# Rosen–Morse II levels: margin comments on limits and scaling

A particle of mass $m$ obeys the Schrödinger equation on the whole line with

$$V(x)=-U\,\mathrm{sech}^2(ax)+2B\tanh(ax),\qquad U,a>0 .$$

In units with $\hbar^2/2m=1$, and with $U=A(A+a)$, $A>0$, the bound levels are

$$E_n=-(A-na)^2-\frac{B^2}{(A-na)^2},\qquad A-na>\sqrt{|B|},\tag{1}$$

where $n=0,1,\dots$ The reflection $x\to-x$ reverses the sign of $B$, so we take $B\ge0$. The lower plateau, $-2B$, then lies on the left and is the edge of the continuum.

### At the choice of units: two numbers remain

The five quantities $\hbar,m,a,U,B$ carry three independent dimensions and form two dimensionless groups:

$$u=\frac U\varepsilon=s(s+1),\qquad b=\frac B\varepsilon,\qquad \varepsilon=\frac{\hbar^2a^2}{2m}.$$

Here $s=\sqrt{u+1/4}-1/2$, which equals $A/a$ in the units of (1). With $z=ax$ and $\lambda=E/\varepsilon$,

$$-\psi''+\left[-s(s+1)\,\mathrm{sech}^2z+2b\tanh z\right]\psi=\lambda\psi .$$

Mass and width enter the energies through $\varepsilon$: quadrupling $m$ has the same effect as doubling the width $1/a$.

### At the Jacobi indices: they are decay rates

A bound state decays as $e^{-pz}$ on the right and as $e^{qz}$ on the left, with $p=\sqrt{2b-\lambda}$ and $q=\sqrt{-2b-\lambda}$ both positive. Put $y=\tanh z$, $\nu=(p+q)/2$ and $\psi=(1-y)^{p/2}(1+y)^{q/2}F(y)$. Then

$$(1-y^2)F''+[q-p-(p+q+2)y]F'+[s(s+1)-\nu(\nu+1)]F=0 .$$

The solution regular at $y=1$ is ${}_2F_1(\nu-s,\nu+s+1;p+1;(1-y)/2)$. By Gauss's connection formula it diverges as $(1+y)^{-q}$ at $y=-1$, making $\psi$ grow, unless the series terminates. Termination requires $\nu=s-n$, and $F$ is then proportional to the Jacobi polynomial $P_n^{(p,q)}(y)$. Since $p^2-q^2=4b$,

$$p=\nu+\frac b\nu,\qquad q=\nu-\frac b\nu,\qquad \lambda_n=-\nu^2-\frac{b^2}{\nu^2}.\tag{2}$$

This is the energy in (1). The binding energy, measured from the continuum edge, is

$$D_n=-2B-E_n=\varepsilon\left(\nu-\frac b\nu\right)^2.\tag{3}$$

### At the inequality: the square hides a sign

Expression (3) is also positive for $0<\nu<\sqrt b$, but there (2) gives $q<0$, whereas $q$ was defined as the positive square root. The condition for a state is $q>0$, that is $s-n>\sqrt b$. The number of levels is therefore $N=\lceil s-\sqrt b\,\rceil$ for $s>\sqrt b$, and zero otherwise.

### Small $B$: each level has its own scale

The level shift $-b^2/\nu^2$ has no linear term, because $\tanh z$ is odd and the density at $b=0$ is even. The binding energy does fall linearly, because the edge descends. With $r=b/\nu^2$,

$$D_n=\varepsilon\nu^2(1-r)^2,\qquad \frac pq=\frac{1+r}{1-r},\qquad \langle\tanh z\rangle=\frac12\frac{\partial\lambda_n}{\partial b}=-r ,$$

where the last relation is the Hellmann–Feynman theorem. Weak asymmetry means $r\ll1$, and the highest level leaves this regime first. At $r=1$, or $B_n=\varepsilon(s-n)^2$, the mean of $\tanh z$ reaches $-1$: the state has escaped onto the lower plateau.

### Near the threshold: a factor of four

Let $\delta=\nu-\sqrt b>0$ be the distance from threshold. Then $q=\delta\,[1+\sqrt b/(\sqrt b+\delta)]$, and

$$D_n=4\varepsilon\delta^2\left(1-\frac{\delta}{\sqrt b}+\dots\right),\qquad \delta\ll\sqrt b,\tag{4}$$

$$D_n=\varepsilon\delta^2\left(1+\frac{2\sqrt b}{\delta}+\dots\right),\qquad \delta\gg\sqrt b .$$

The binding is quadratic in $\delta$ in both regimes, with coefficients that differ by a factor of four. The crossover lies at $\delta=\sqrt b$, where $q/\delta=3/2$ is midway between its limits. As $\delta\to0$ at fixed $b>0$, the left decay length $\ell_n=1/(aq)$ diverges as $1/(2a\delta)$, while the right one tends to $1/(2a\sqrt b)$.

### Large $B$: a well without a state

In terms of $y$ the potential is the parabola $-U(1-y^2)+2By$. For $\beta=B/U<1$ it has a minimum at $y=-\beta$, of value $-U(1+\beta^2)$. Its depth below the edge is $W=U(1-\beta)^2$.

The ground state is lost earlier than the minimum, at $b=s^2=u-s$. The range $u-s\le b<u$ thus has a well and no bound state; it is the fraction $1/(s+1)$ of the range $0\le B<U$. Rearranged, the condition $s>\sqrt b$ reads

$$U>B+\sqrt{\varepsilon B}.$$

At fixed $0<B<U$, lowering the mass or narrowing the well removes the last state at $\varepsilon_c=(U-B)^2/B$.

### Small $u$: a delta well on a step

For $u\ll1$, $s=u-u^2+O(u^3)$, so there is at most one level. Let $a\to\infty$ at fixed $B$ and fixed area $g=2U/a$. The energy $E_\delta=U^2/\varepsilon=mg^2/2\hbar^2$ stays fixed, and $\varepsilon s^2=E_\delta[1-2u+O(u^2)]$. Hence

$$E_0=-E_\delta-\frac{B^2}{E_\delta}+2u\left(E_\delta-\frac{B^2}{E_\delta}\right)+O(u^2).$$

For $B<E_\delta$ the first two terms solve $\sqrt{2B-E}+\sqrt{-2B-E}=2\sqrt{E_\delta}$, the slope-jump condition for a well $-g\,\delta(x)$ on a step of height $4B$. Finite width lowers the threshold to $B_0=E_\delta(1-2u+\dots)$.

### Large $u$: an anharmonic oscillator

A deep well, a wide well or a heavy particle gives $u\gg1$ and

$$s=\sqrt u-\frac12+\frac1{8\sqrt u}+\dots$$

The leading forms $u$ and $\sqrt u$ of $s$ cross at $u=1$, where the width is $1/a=\hbar/\sqrt{2mU}$.

Set $\eta=u^{-1/2}$ and $v=n+1/2$, and hold $n$ and $\beta<1$ fixed. Then $\varepsilon\nu^2/U=1-2v\eta+(v^2+1/4)\eta^2+O(\eta^3)$, and (2) gives

$$E_n=-U(1+\beta^2)+\hbar\omega\,v-\varepsilon\left[(1+3\beta^2)v^2+\frac{1-\beta^2}{4}\right]+O(U\eta^3),\tag{5}$$

with $\hbar\omega=2(1-\beta^2)\sqrt{U\varepsilon}$. This frequency equals $\sqrt{V''/m}$ at the minimum, where $V''=2Ua^2(1-\beta^2)^2$. The harmonic quantum scales as $a/\sqrt m$ and the anharmonic term as $a^2/m$; asymmetry lowers the first and raises the coefficient of $v^2$ in the second.

The harmonic term uses up the depth at $v=W/\hbar\omega$, which we take as the crossover out of the harmonic regime. The level count follows from $s-\sqrt b=(1-\sqrt\beta)/\eta-1/2+O(\eta)$ and grows as $\sqrt m/a$.

### Numbers: one half of a model NH₃ inversion potential

Let $x$ be the axial position of the nitrogen atom relative to a rigid H₃ triangle, with a shifted origin and with the lower plateau facing the planar configuration. Atomic masses of 14.003 amu and 1.008 amu give the reduced mass $m=3m_\mathrm{H}m_\mathrm{N}/(3m_\mathrm{H}+m_\mathrm{N})$ = 2.49 amu. We assume $U$ = 500 meV, $B$ = 150 meV and $a$ = 3 Å⁻¹, so the results below belong to the model.

The scales are $\varepsilon$ = 7.56 meV, $W$ = 245 meV and $\hbar\omega$ = 112 meV. With $u$ = 66.1, the well is on the large-$u$ side. From $s$ = 7.65 and $\sqrt b$ = 4.45 it holds 4 levels. Binding energies in the table are in meV, and a negative entry lies above the edge.

| $n$ | $r$ | $D_n$ from (3) | $W-\hbar\omega v$ | $D_n$ from (5) | $\ell_n$ (Å) |
|---|---|---|---|---|---|
| 0 | 0.339 | 193 | 189 | 193 | 0.0660 |
| 1 | 0.449 | 101 | 77.1 | 100 | 0.0910 |
| 2 | 0.622 | 34.4 | −34.8 | 26.9 | 0.156 |
| 3 | 0.919 | 1.08 | −147 | −27.3 | 0.884 |

The harmonic crossover, $v$ = 2.19, falls between $n=1$ and $n=2$. Series (5) reproduces the ground-state binding to better than one percent but places $n=3$ above the edge. That level has $\delta/\sqrt b$ = 0.0432, and the threshold series (4) gives 1.07 meV, also within one percent of (3).

The binding energy $D_n$ from (3) is plotted against $B$ for the four lowest levels, together with the well depth $W$, at fixed $U$ = 500 meV and $\varepsilon$ = 7.56 meV. Each $D_n$ falls linearly at first, vanishes quadratically at $B_n=\varepsilon(s-n)^2$, and is drawn as zero beyond, where the state no longer exists. The assumed $B$ lies just below the threshold of $n=3$, and between $B_0$ and $U$ a shallow well remains that holds no state.

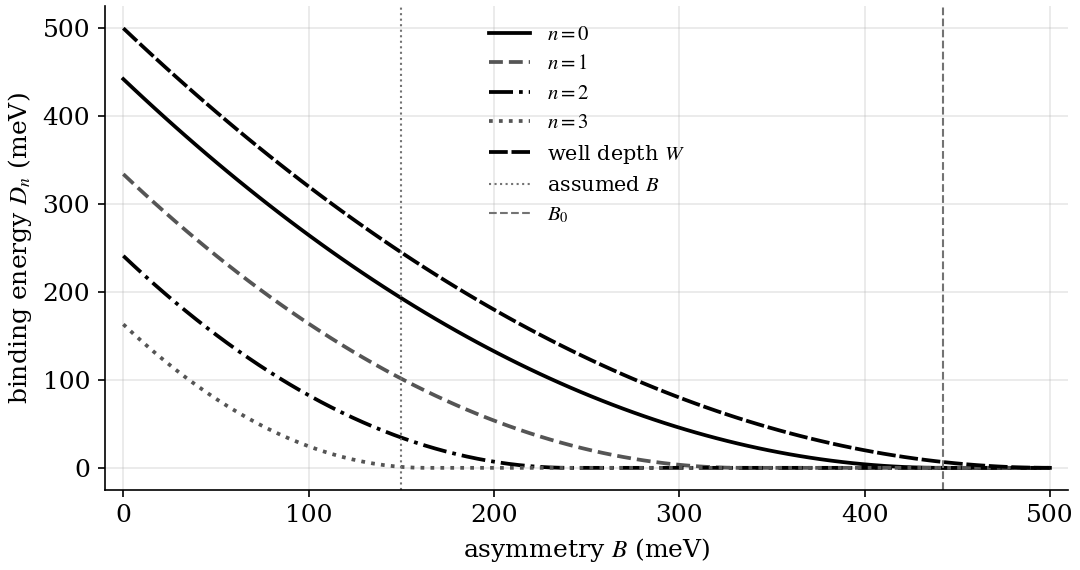

Raising $B$ to 163 meV removes the top level. The last level goes at 442 meV, while the minimum lasts until $B=U$. At the assumed $U$, $B$ and $a$, binding requires $m$ above 0.0230 amu. Replacing H by D, of mass 2.014 amu, in the same potential gives $m$ = 4.22 amu and 5 levels.

Finally, place the planar configuration at an assumed 0.4 Å to the left of the minimum. Integrating the densities of the single well $V(x)$ beyond that plane gives a probability of 3.0 × 10⁻⁴ for $n=0$ and 0.89 for $n=3$. The ground state of $V(x)$ thus has less than one percent of its weight beyond the plane, whereas its $n=3$ state lies mostly beyond it.